\section*{Atomic hydrogen below the plasma ball: response to pressure and source density}

\textbf{Question.} A microwave plasma ball at 200 Torr fixes the H-atom density $n_0$ at the plane $x=0$, and the atoms diffuse down into a deep afterglow. How do the decay length $a$, the atom flux $J_0$ entering the afterglow, and the density $n$ at $x=$ 3 cm respond to each of these changes at fixed temperature?
\begin{enumerate}
\item The pressure doubles at fixed $n_0$.
\item $n_0$ doubles at fixed pressure.
\item The pressure doubles at fixed H mole fraction $n_0/M$.
\end{enumerate}

\subsection*{Model}
The afterglow is steady, one-dimensional and isothermal, without bulk flow or H production. Atoms are lost through $\mathrm{H+H+M\to H_2+M}$. The event rate is $kMn^2$, with $M=p/(k_\mathrm{B}T)$ the total gas density and $k$ the same for all third bodies. Each event removes two atoms, so
\begin{equation}
D\,\frac{d^2n}{dx^2}=2kMn^2,\qquad n(0)=n_0,\qquad n,\ \frac{dn}{dx}\to0\ \text{ as } x\to\infty .
\end{equation}
Multiplying by $dn/dx$ and integrating from $x$ to infinity gives $(dn/dx)^2=4kMn^3/(3D)$. The density falls towards zero, so the negative root applies:
\begin{equation}
\frac{d}{dx}\,n^{-1/2}=\sqrt{\frac{kM}{3D}} .
\end{equation}
A second integration gives
\begin{equation}
n(x)=\frac{n_0}{(1+x/a)^2},\qquad a=\sqrt{\frac{3D}{kMn_0}} .
\end{equation}
The entering flux is
\begin{equation}
J_0=-D\left.\frac{dn}{dx}\right|_{0}=\frac{2Dn_0}{a}=2\sqrt{\frac{kMD\,n_0^3}{3}} .
\end{equation}

\subsection*{Prediction by reasoning}
Take $k$ independent of pressure and $D\propto1/p$ at fixed temperature. Since $M\propto p$, the product $MD$ is then fixed.

\textbf{Change 1.} $D$ halves and $M$ doubles, so $a$ halves: $a\propto1/p$. The density falls at every $x>0$, by a factor between 1 and 4. The flux stays the same, because loss per volume at a given density doubles while the decay length halves.

\textbf{Change 2.} $a$ shrinks by $\sqrt2$, and $J_0$ grows by $2^{3/2}$. The density rises at every depth, but for $x>0$ it less than doubles, because the added atoms also recombine faster. However large $n_0$ becomes, $n(x)$ stays below $3D/(kMx^2)$.

\textbf{Change 3.} Both effects combine: $a\propto p^{-3/2}$ and $J_0\propto p^{3/2}$. Near the ball the doubled source wins; far away the faster decay wins. Equating the old and new densities gives the crossover
\begin{equation}
\sqrt2\left(1+\frac{x_*}{a}\right)=1+2^{3/2}\,\frac{x_*}{a}
\quad\Rightarrow\quad x_*=a\left(1-\frac{1}{\sqrt2}\right),
\end{equation}
where $a$ is the value before the change.

\subsection*{Calculation}
The model uses assumed values: $T=$ 1500 K, $n_0=$ 10¹⁶ cm$^{-3}$, $k=$ 10⁻³² cm$^6$\,s$^{-1}$ and, at the initial pressure, $D=$ 100 cm$^2$\,s$^{-1}$. They give $a=$ 1.53 cm and $x_*=$ 0.447 cm. The last two columns are ratios to the initial state, with $n$ taken at 3 cm.

\begin{center}
\begin{tabular}{lccc}
\hline
Change & $a$ (cm) & $J_0$ ratio & $n$ ratio \\
\hline
None & 1.53 & 1 & 1 \\
1: $p$ doubled, $n_0$ fixed & 0.763 & 1 & 0.362 \\
2: $n_0$ doubled, $p$ fixed & 1.08 & 2.83 & 1.23 \\
3: $p$ doubled, $n_0/M$ fixed & 0.540 & 2.83 & 0.409 \\
\hline
\end{tabular}
\end{center}

The chosen depth lies beyond $x_*$. Change 3 therefore lowers the density there, although more atoms enter the afterglow.

The curve for change 3 starts at twice the initial density and drops below the unchanged level at $x_*$, whereas for $x>0$ change 1 always lowers the density and change 2 always raises it. Plotted against depth is the density after each change divided by the initial density at the same $x$. The temperature is held at 1500 K and $k$ at 10⁻³² cm$^6$\,s$^{-1}$; the initial state has $p=$ 200 Torr, $n_0=$ 10¹⁶ cm$^{-3}$ and $D=$ 100 cm$^2$\,s$^{-1}$.

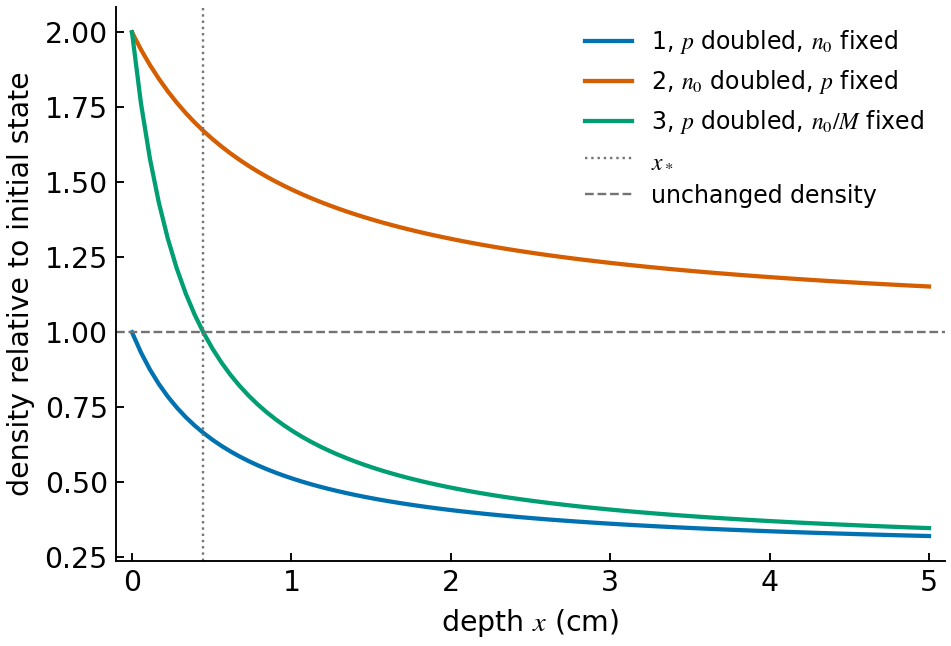

